# Correlated diffusion of a bound dopant–vacancy pair

## Problem

A substitutional dopant in a crystal of diamond structure holds a vacancy on one of its four nearest-neighbour sites. The cubic lattice constant is $a$. Two kinds of event occur while the pair is bound:

* **Exchange.** Dopant and vacancy swap sites at rate $w$.
* **Reorientation.** The vacancy passes to each of the three other nearest neighbours of the dopant at rate $r$, while the dopant stays in place.

(a) Find the mean square displacement of the dopant as a function of time.
(b) Deduce the diffusion coefficient $D_{\rm pair}$ of the bound pair and show that it is isotropic.
(c) Show what exchange alone can do, and explain the result through the midpoint of the pair.
(d) Confirm $D_{\rm pair}$ by summing the correlations between successive exchanges.
(e) Find the limits of fast exchange and fast reorientation, and the apparent activation energy.
(f) Evaluate the result for a model arsenic–vacancy pair in germanium at 900 K.

## Premises and conventions

1. The pair stays bound during the time considered.
2. Events are memoryless: each rate depends on the present configuration alone. The path of the vacancy from one neighbour site to another is condensed into a single event with effective rate $r$, and its duration is set to zero.
3. The rates $w$ and $r$ are the same on both sublattices and for all four bond directions. No field, stress or concentration gradient biases them.
4. $D_{\rm pair}$ is defined per bound pair. It contains no factor for the fraction of dopants that are paired. In three dimensions,
$$D_{\rm pair}=\lim_{t\to\infty}\frac{\langle X^2\rangle}{6t},$$
where $\mathbf X$ is the displacement of the dopant since $t=0$.

## Geometry

From a site of the first sublattice the four nearest neighbours lie at
$$\mathbf e_1=\tfrac a4(1,1,1),\quad \mathbf e_2=\tfrac a4(1,-1,-1),\quad \mathbf e_3=\tfrac a4(-1,1,-1),\quad \mathbf e_4=\tfrac a4(-1,-1,1).$$
From a site of the second sublattice they lie at $-\mathbf e_i$. Direct multiplication and addition give
$$|\mathbf e_i|^2=d^2=\frac{3a^2}{16},\qquad \sum_{i=1}^4\mathbf e_i=0,\qquad \sum_{i=1}^4 e_{i\alpha}e_{i\beta}=\frac{a^2}{4}\,\delta_{\alpha\beta}.$$

Let $s=+1$ when the dopant is on the first sublattice and $s=-1$ when it is on the second. The vector from dopant to vacancy is then
$$\mathbf u=s\,\mathbf e_i .$$

In an exchange the dopant moves by $\mathbf u$, and the vacancy arrives at the site that the dopant has left. Seen from the new dopant site, the vacancy lies at $-\mathbf u$. Hence
$$\text{exchange:}\qquad \mathbf X\to\mathbf X+\mathbf u,\qquad \mathbf u\to-\mathbf u .$$
The sign $s$ changes and the bond label $i$ is kept. In a reorientation the label changes and the sign is kept:
$$\text{reorientation:}\qquad \mathbf X\to\mathbf X,\qquad s\,\mathbf e_i\to s\,\mathbf e_j\quad(j\ne i).$$

## (a) Mean square displacement

For a memoryless jump process, the mean of any function $F$ of the configuration obeys
$$\frac{d\langle F\rangle}{dt}=\Big\langle\sum_{\text{events}}(\text{rate})\,(F_{\text{after}}-F_{\text{before}})\Big\rangle .$$

**Equation for $\langle X^2\rangle$.** Reorientation leaves $\mathbf X$ unchanged. Exchange changes $X^2$ by
$$|\mathbf X+\mathbf u|^2-X^2=2\,\mathbf X\cdot\mathbf u+d^2 .$$
With $Q=\langle\mathbf X\cdot\mathbf u\rangle$ this gives
$$\frac{d\langle X^2\rangle}{dt}=2wQ+w d^2 .$$

**Equation for $Q$.** Exchange changes $\mathbf X\cdot\mathbf u$ by
$$(\mathbf X+\mathbf u)\cdot(-\mathbf u)-\mathbf X\cdot\mathbf u=-2\,\mathbf X\cdot\mathbf u-d^2 .$$
For reorientation, the four bond vectors add to zero, so the three other vectors add to $-\mathbf e_i$. Therefore
$$r\sum_{j\ne i}\mathbf X\cdot(s\mathbf e_j-s\mathbf e_i)=r\,(-1-3)\,\mathbf X\cdot s\mathbf e_i=-4r\,\mathbf X\cdot\mathbf u .$$
Adding both contributions,
$$\frac{dQ}{dt}=-\kappa Q-w d^2,\qquad \kappa=2w+4r .$$
The two equations contain no further unknown mean, so the system is closed.

**Solution.** At $t=0$ the displacement is zero, hence $Q(0)=0$ and
$$Q(t)=-\frac{w d^2}{\kappa}\left(1-e^{-\kappa t}\right).$$
The negative sign states that the vacancy tends to lie on the side from which the dopant came. Insertion into the first equation and integration from $0$ to $t$ give
$$\langle X^2\rangle=w d^2t-\frac{2w^2d^2}{\kappa}\left[t-\frac{1-e^{-\kappa t}}{\kappa}\right].$$
Since $1-2w/\kappa=4r/\kappa$, this becomes
$$\boxed{\;\langle X^2\rangle=w d^2\left[\frac{4r}{\kappa}\,t+\frac{2w}{\kappa^2}\left(1-e^{-\kappa t}\right)\right]\;}$$

## (b) Diffusion coefficient

The second term in the bracket is bounded, so it drops out after division by $t$ in the limit $t\to\infty$. What remains is
$$D_{\rm pair}=\frac{w d^2}{6}\,\frac{4r}{2w+4r}=\frac{w}{6}\,\frac{3a^2}{16}\,\frac{2r}{w+2r},$$
or
$$\boxed{\;D_{\rm pair}=\frac{a^2\,w\,r}{16\,(w+2r)}\;}$$

**No drift is hidden in the second moment.** The same rule gives $d\langle\mathbf X\rangle/dt=w\langle\mathbf u\rangle$ and $d\langle\mathbf u\rangle/dt=-\kappa\langle\mathbf u\rangle$. Thus $\langle\mathbf X\rangle$ tends to the constant $w\,\mathbf u(0)/\kappa$. Subtracting its square from $\langle X^2\rangle$ does not change the long-time slope.

**Isotropy.** Take $r>0$ and let $p_i$ be the probability of label $i$. Exchange keeps the label, so
$$\frac{dp_i}{dt}=r\sum_{j\ne i}(p_j-p_i)=r(1-4p_i),$$
and each $p_i$ tends to $1/4$. Consequently
$$\langle u_\alpha u_\beta\rangle\to\frac14\sum_i e_{i\alpha}e_{i\beta}=\frac{a^2}{16}\,\delta_{\alpha\beta}=\frac{d^2}{3}\,\delta_{\alpha\beta}.$$
Repeating the steps of part (a) for Cartesian components gives
$$\frac{d}{dt}\langle X_\alpha u_\beta\rangle=-\kappa\langle X_\alpha u_\beta\rangle-w\langle u_\alpha u_\beta\rangle ,$$
$$\frac{d}{dt}\langle X_\alpha X_\beta\rangle=w\big(\langle X_\alpha u_\beta\rangle+\langle X_\beta u_\alpha\rangle+\langle u_\alpha u_\beta\rangle\big).$$
At long times $\langle X_\alpha u_\beta\rangle\to-(w d^2/3\kappa)\,\delta_{\alpha\beta}$, and therefore
$$\frac{d}{dt}\langle X_\alpha X_\beta\rangle\to\frac{w d^2}{3}\left(1-\frac{2w}{\kappa}\right)\delta_{\alpha\beta}=2D_{\rm pair}\,\delta_{\alpha\beta}.$$
One scalar coefficient describes diffusion in all directions.

## (c) Exchange alone

Setting $r=0$ gives $\kappa=2w$, and the result of part (a) reduces to
$$\langle X^2\rangle=\frac{d^2}{2}\left(1-e^{-2wt}\right).$$
The mean square displacement saturates at $d^2/2$. The dopant goes back and forth between two sites and is found on each with probability $1/2$ at long times. Exchange alone therefore gives no long-range transport, however large $w$ is.

The midpoint of the pair shows the reason. Its position relative to the initial dopant site is
$$\mathbf M=\mathbf X+\tfrac12\mathbf u .$$
In an exchange,
$$\mathbf M\to(\mathbf X+\mathbf u)-\tfrac12\mathbf u=\mathbf X+\tfrac12\mathbf u=\mathbf M .$$
The midpoint does not move. It moves in reorientations, by $\tfrac12 s(\mathbf e_j-\mathbf e_i)$.

Dopant and midpoint remain a distance $d/2$ apart, so they share one diffusion coefficient. This can be verified from
$$\langle M^2\rangle=\langle X^2\rangle+Q+\tfrac14d^2 .$$
Differentiation and use of the two equations of part (a) give
$$\frac{d\langle M^2\rangle}{dt}=2wQ+wd^2-\kappa Q-wd^2=-4rQ\;\longrightarrow\;\frac{4r\,w d^2}{\kappa}=6D_{\rm pair}.$$
The factor $r$ now stands in front, and the factor $w$ enters through $Q$. With $w=0$ the dopant never moves, and the vacancy circulates among its four neighbour sites. Transport needs both events.

How does reorientation free the dopant from its back-and-forth motion between two sites? The plot shows $\langle X^2\rangle/d^2$ from part (a) against $wt$, with $r/w$ held at 0, 0.01, 0.1 and 1. All curves start together, but without reorientation the displacement stays at the plateau $d^2/2$, while at $r/w=$ 0.01 it lingers near that plateau before long-range diffusion takes over.

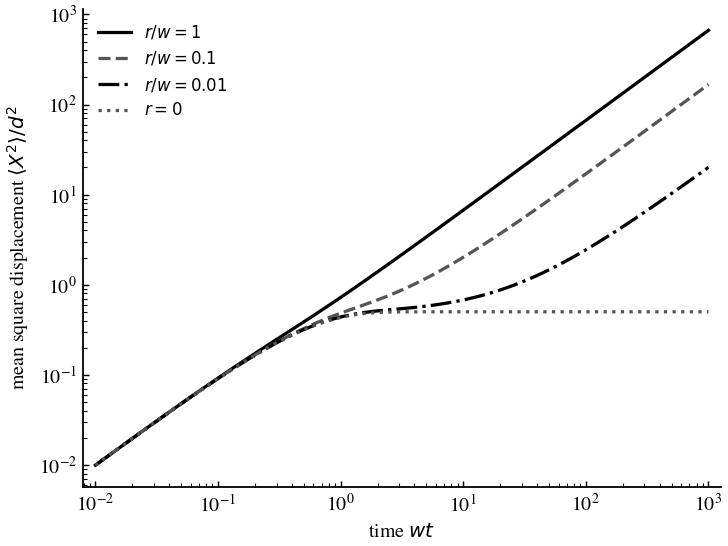

## (d) Confirmation from the correlation between exchanges

Take $r>0$. Let $\boldsymbol\Delta_k$ be the dopant displacement in the $k$-th exchange. Between exchanges the mean bond vector, for a known starting label, obeys
$$\frac{d\langle\mathbf e\rangle}{dt}=-4r\langle\mathbf e\rangle ,$$
by the same sum over the three other neighbours as before. It decays as $e^{-4rt}$. The waiting time to the next exchange has the density $w e^{-wt}$, whatever the label. The average decay factor from one exchange to the next is
$$\lambda=\int_0^\infty w e^{-wt}e^{-4rt}\,dt=\frac{w}{w+4r}.$$
Each exchange also reverses $s$. Since successive waiting intervals are independent,
$$\langle\boldsymbol\Delta_k\cdot\boldsymbol\Delta_{k+m}\rangle=d^2(-\lambda)^m .$$

For $n$ exchanges the mean square displacement is the double sum of these products. Per exchange, and for $n\to\infty$, it equals $f d^2$ with the correlation factor
$$f=1+2\sum_{m=1}^{\infty}(-\lambda)^m=\frac{1-\lambda}{1+\lambda}=\frac{4r}{2w+4r}=\frac{2r}{w+2r}.$$
The geometric series converges because $0<\lambda<1$ for $w,r>0$. The mean time per exchange is $1/w$, so
$$D_{\rm pair}=\frac{f\,w d^2}{6}=\frac{a^2wr}{16(w+2r)},$$
in agreement with part (b).

## (e) Limits and apparent activation energy

Taking the reciprocal of the result separates the two processes:
$$\frac1{D_{\rm pair}}=\frac{16}{a^2r}+\frac{32}{a^2w}.$$
The terms add like resistances in series.

* **Fast exchange, $w/r\to\infty$:** $D_{\rm pair}\to a^2r/16$. This agrees with a direct count for the midpoint. Many exchanges between reorientations make the sign $s$ random, so successive midpoint steps are uncorrelated. Each has squared length $\tfrac14|\mathbf e_j-\mathbf e_i|^2=a^2/8$ and their total rate is $3r$, which gives $3r(a^2/8)/6=a^2r/16$.
* **Fast reorientation, $r/w\to\infty$:** $D_{\rm pair}\to a^2w/32=wd^2/6$. The vacancy position is randomised before each exchange, and $f\to1$.

Now let both rates follow Arrhenius laws with temperature-independent prefactors,
$$w=\nu_w e^{-E_w/k_BT},\qquad r=\nu_r e^{-E_r/k_BT},$$
and let $a$ be independent of temperature. With $\beta=1/(k_BT)$, $dw/d\beta=-E_ww$ and $dr/d\beta=-E_rr$. The apparent activation energy is
$$E_{\rm app}=-\frac{d\ln D_{\rm pair}}{d\beta}=E_w+E_r-\frac{wE_w+2rE_r}{w+2r}=\frac{wE_r+2rE_w}{w+2r}.$$
It is a weighted mean of the two barriers. The weight of each barrier is the share of its process in $1/D_{\rm pair}$.

## (f) Numerical illustration

The model represents an arsenic–vacancy pair in germanium at 900 K. Its parameters are assumed: lattice constant $a=$ 0.57 nm, common prefactor $\nu_w=\nu_r=$ 10¹³ s⁻¹, exchange barrier $E_w=$ 0.9 eV and effective reorientation barrier $E_r=$ 1.0 eV. The results are those of the model, not measured properties of germanium.

**Rates.** The Arrhenius laws give
$w=$ 9.12 × 10⁷ s⁻¹ and $r=$ 2.51 × 10⁷ s⁻¹.

**Correlation factor.** From part (d), $f=2r/(w+2r)=$ 0.355.

**Diffusion coefficient.** From part (b),
$D_{\rm pair}=$ 3.29 × 10⁻⁹ cm² s⁻¹.
Without the correlation between exchanges, $wd^2/6$ would give 9.26 × 10⁻⁹ cm² s⁻¹, which is too large by the factor $1/f=$ 2.82.

**Which process limits transport.** Reorientation contributes the share $w/(w+2r)=$ 0.645 of $1/D_{\rm pair}$, and exchange contributes the rest, 0.355. The apparent activation energy is $E_{\rm app}=$ 0.964 eV.

**Distance travelled.** Let the pair remain bound for 10⁻⁵ s. The complete formula of part (a) then gives a root-mean-square dopant displacement of 4.44 nm. With reorientation switched off, the same time and exchange rate would give 0.175 nm, the bounded displacement of a dopant that moves between two sites.